How many electrons does an impurity gather or expel? The current-induced density around it contains the answer, one order beyond the dipole.

Take a free-electron gas and a rigid spherical scatterer with phase shifts $\delta_L$ at the Fermi wavevector $k$. Let $\Delta_L=\delta_L-\delta_{L+1}$. Only neighbouring partial waves interfere in the dipolar density. Averaged over Friedel oscillations and before screening, their asymptotic forms give, for distances $r$ well below the mean free path,

$$
\delta n\propto\frac{\sigma_{\rm tr}}{4\pi r^2}\left(1-\frac br\right),\qquad
b=\frac{4\pi}{k^3\sigma_{\rm tr}}\sum_L(L+1)^2\sin\Delta_L\cos\Delta_L ,
$$

where $\sigma_{\rm tr}=(4\pi/k^2)\sum_L(L+1)\sin^2\Delta_L$ is the transport cross section.

For small phase shifts, $\sin\Delta_L\cos\Delta_L\approx\Delta_L$, and the sum telescopes:

$$
\sum_L(L+1)^2(\delta_L-\delta_{L+1})=\sum_L(2L+1)\delta_L=\frac{\pi}{2}Z .
$$

The last step is Friedel's sum rule, with $Z$ the number of electrons gathered. Hence

$$
\boxed{Z\approx\frac{k^3\sigma_{\rm tr}}{2\pi^2}\,b}
$$

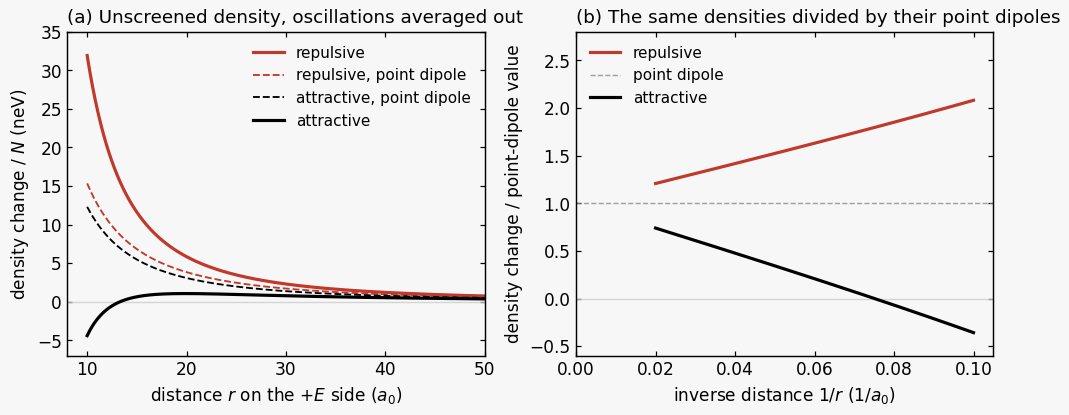

In panel (b), $1-b/r$ is a straight line that starts from 1 at $1/r=0$, with slope $-b$. The calculation used Gaussian potentials and $k=0.8\,a_0^{-1}$.

**Red line.** Its left end, at $1/r=0.02\,a_0^{-1}$, lies about 0.21 above the dashed line, so $b\approx-0.21/0.02=-10.5\,a_0$. With $\sigma_{\rm tr}=3.62\,a_0^2$ the prefactor is $0.0939\,a_0^{-1}$, and $Z\approx-0.99$. The potential was built to have $Z=-1$.

**Black line.** Here $\sigma_{\rm tr}=2.90\,a_0^2$ and the prefactor is $0.0752\,a_0^{-1}$. Read the drop below 1 at the left end, divide by 0.02 and multiply: the result falls within a few per cent of the built-in $+1$. The zero crossing in panel (a) offers a second estimate, since this order places it at $r=b$.

The dipole is even in the phase shifts and hides the sign of $Z$; the correction is odd to lowest order and reveals it.